## Thermal-photon dephasing of a hole spin: one spin and one mode

### Model and conventions

A hole spin in germanium is represented by two states with $\sigma_z=\pm1$, and the resonator by one mode with photon number $m=0,1,2,\dots$ In the frame rotating at the bare spin and resonator frequencies, the Hamiltonian is

$$H=\hbar\chi\,a^\dagger a\,\sigma_z ,\qquad \chi>0 .$$

Each photon therefore shifts the angular frequency of the spin by $2\chi$. The lines are represented by a Markovian thermal bath at field temperature $T$. The energy decay rate of the mode is $\kappa$, and its mean photon number is

$$\bar n=\frac{1}{e^{hf/k_BT}-1}.$$

Photons leave at rate $\kappa(\bar n+1)m$ and enter at rate $\kappa\bar n(m+1)$. The spin has no other source of decoherence. The dephasing rate $\Gamma$ is defined by $|\rho_{\uparrow\downarrow}|\propto e^{-\Gamma t}$ at late times.

The spin starts in a superposition, and the mode starts in its thermal state. Let $X_m(t)$ be the part of the spin coherence that belongs to photon number $m$, divided by the total initial coherence. The master equation gives

$$\dot X_m=-2i\chi m X_m+\kappa(\bar n+1)\big[(m+1)X_{m+1}-mX_m\big]+\kappa\bar n\big[mX_{m-1}-(m+1)X_m\big],$$

with $X_m(0)=\bar n^m/(\bar n+1)^{m+1}$. The measured coherence is $L(t)=\sum_m X_m(t)$.

### Closed solution

The initial distribution is geometric, and the equation keeps it so. Inserting $X_m=c(t)\,r(t)^m$ and separating the terms with and without a factor $m$ gives

$$\dot r=\kappa(\bar n+1)r^2-\big[\kappa(2\bar n+1)+2i\chi\big]r+\kappa\bar n,\qquad \frac{\dot c}{c}=\kappa(\bar n+1)r-\kappa\bar n .$$

The substitution $r=-\dot y/[\kappa(\bar n+1)y]$ with $y(0)=1$ makes the first equation linear:

$$\ddot y+\big[\kappa(2\bar n+1)+2i\chi\big]\dot y+\kappa^2\bar n(\bar n+1)y=0,\qquad \dot y(0)=-\kappa\bar n .$$

The second equation then gives $c=e^{-\kappa\bar n t}/[(\bar n+1)y]$. With

$$\vartheta=\frac{2\chi}{\kappa},\qquad s=\sqrt{(1+i\vartheta)^2+4i\bar n\vartheta},\qquad \mathrm{Re}\,s>0,$$

the solution is

$$y=e^{-(2\bar n+1+i\vartheta)\kappa t/2}\left[\cosh\frac{s\kappa t}{2}+\frac{1+i\vartheta}{s}\sinh\frac{s\kappa t}{2}\right].$$

Summing the geometric series, $L=c/(1-r)$, yields

$$L(t)=\frac{e^{(1+i\vartheta)\kappa t/2}}{\cosh\dfrac{s\kappa t}{2}+\dfrac{1+i(2\bar n+1)\vartheta}{s}\sinh\dfrac{s\kappa t}{2}} .$$

At late times both hyperbolic functions grow as $e^{s\kappa t/2}/2$, so that

$$\boxed{\Gamma=\frac{\kappa}{2}\,\mathrm{Re}\,(s-1)}$$

This holds for any ratio $\chi/\kappa$ within the model. For $\bar n=0$ it gives $s=1+i\vartheta$ and $\Gamma=0$: the empty mode does not dephase the spin.

### Weak-coupling limit

Since $s^2=1+2i(2\bar n+1)\vartheta-\vartheta^2$, the square root can be expanded when $(2\bar n+1)\vartheta\ll1$. The real part gives

$$\Gamma=\frac{4\chi^2\bar n(\bar n+1)}{\kappa}\left[1-\big(5\bar n(\bar n+1)+1\big)\frac{4\chi^2}{\kappa^2}+\dots\right].$$

The leading term is the weak-coupling rate

$$\Gamma_{\rm w}=\frac{4\chi^2\bar n(\bar n+1)}{\kappa},\qquad 2\chi(2\bar n+1)\ll\kappa .$$

The condition contains the photon number: at large $\bar n$, the inequality $\chi\ll\kappa$ alone does not justify the expansion.

### Comparison with the general noise formula

For weak frequency noise, the second cumulant of the accumulated phase $2\chi\int\delta n\,dt$ gives the late-time rate

$$\Gamma_{\rm w}=4\chi^2\int_0^\infty C(\tau)\,d\tau,\qquad C(\tau)=\langle\delta n(\tau)\,\delta n(0)\rangle .$$

A departure of the mean photon number from $\bar n$ decays at rate $\kappa$, so $C(\tau)=C(0)e^{-\kappa\tau}$. In the thermal state $\langle a^\dagger a^\dagger aa\rangle=2\bar n^2$, and hence

$$C(0)=\langle a^\dagger a^\dagger aa\rangle+\bar n-\bar n^2=\bar n^2+\bar n .$$

The integral reproduces the leading term of the closed solution.

The two parts of $C(0)$ have distinct origins. Removing one photon from the thermal state leaves a state with mean photon number $2\bar n$, which relaxes to $\bar n$. The photon pair correlation is therefore

$$\langle a^\dagger(0)a^\dagger(\tau)a(\tau)a(0)\rangle=\bar n^2\big(1+e^{-\kappa\tau}\big).$$

Its excess over $\bar n^2$ is photon bunching, and it supplies the $\bar n^2$ term of the rate. The term linear in $\bar n$ comes from the commutator $[a,a^\dagger]=1$.

### Why one photon is too few

Suppose that the ladder is cut to $m=0,1$, with rates $\kappa\bar n$ up and $\kappa(\bar n+1)$ down. The coherence then obeys a two-by-two system, whose slow eigenvalue is

$$\lambda_1=\frac{\kappa}{2}\left[-(2\bar n+1+i\vartheta)+\sqrt{(2\bar n+1+i\vartheta)^2-4i\bar n\vartheta}\right].$$

To second order in $\chi$ its decay rate is

$$\Gamma_1=\frac{4\chi^2}{\kappa}\,\frac{\bar n(\bar n+1)}{(2\bar n+1)^3}=\frac{4\chi^2}{\kappa}\big(\bar n-5\bar n^2+\dots\big).$$

The linear term survives, but the quadratic one has the wrong sign and size. The cut sets $\langle a^\dagger a^\dagger aa\rangle=0$ and so removes the photon pairs that carry the bunching. The full ladder of a single mode restores them, and its closed solution needs only the two functions $c(t)$ and $r(t)$.

### Numbers

The resonator frequency is $f=$ 5 GHz. The model takes the assumed values $\chi/2\pi=$ 0.02 MHz and $\kappa/2\pi=$ 1 MHz. Three assumed field temperatures represent different degrees of line attenuation, with the lowest for well attenuated lines and the other two for poorly attenuated ones.

| $T$ (mK) | $\bar n$ | $\Gamma_{\rm w}$ (ms$^{-1}$) | $\Gamma$, closed solution (ms$^{-1}$) | $1-\Gamma/\Gamma_{\rm w}$ (%) |
|---|---|---|---|---|
| 50 | 0.00830 | 0.0842 | 0.0840 | 0.17 |
| 300 | 0.816 | 14.9 | 14.7 | 1.3 |
| 1000 | 3.69 | 174 | 154 | 11 |

In all three rows the weak-coupling formula overestimates the rate. The relative error grows with temperature although $\chi/\kappa$ is fixed, as the factor $5\bar n(\bar n+1)+1$ requires.

As $\chi$ grows, the closed rate bends away from the weak-coupling line and flattens, and the departure begins at a smaller $\chi$ for the hotter field. The plot shows $\Gamma$ and $\Gamma_{\rm w}$ against $\chi/2\pi$ at 50 mK and 1000 mK, with $f=$ 5 GHz and $\kappa/2\pi=$ 1 MHz held fixed; the vertical line marks the coupling used in the table.

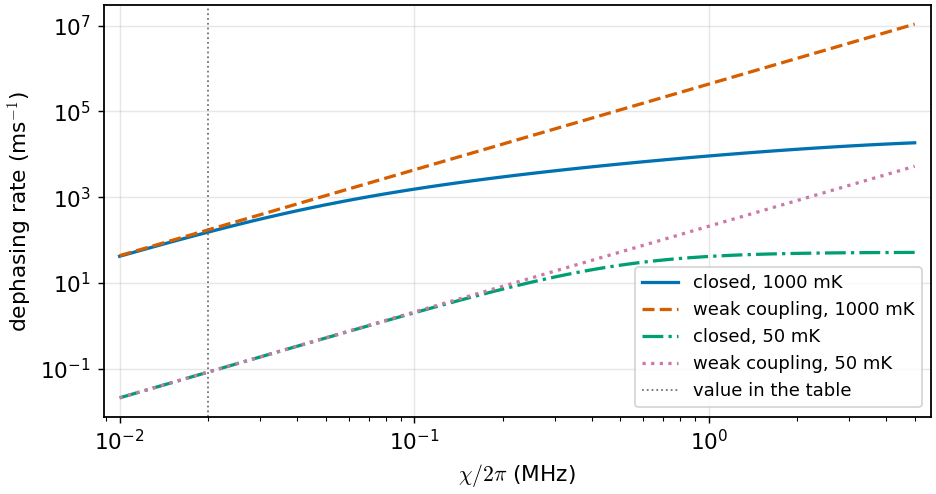

Between 50 mK and 300 mK the closed rate rises by a factor of 175. At 300 mK the dephasing time $1/\Gamma$ is 68.0 µs, and bunching supplies the fraction $\bar n/(\bar n+1)$ of $\Gamma_{\rm w}$, which is 44.9 %. The one-photon cut would reduce the weak-coupling rate there to 5.48 % of $\Gamma_{\rm w}$.

The time dependence can be compared as well. At 300 mK and $t=$ 50 µs, the closed solution gives $|L|=$ 0.480, and the weak-coupling exponential $e^{-\Gamma_{\rm w}t}$ gives 0.475.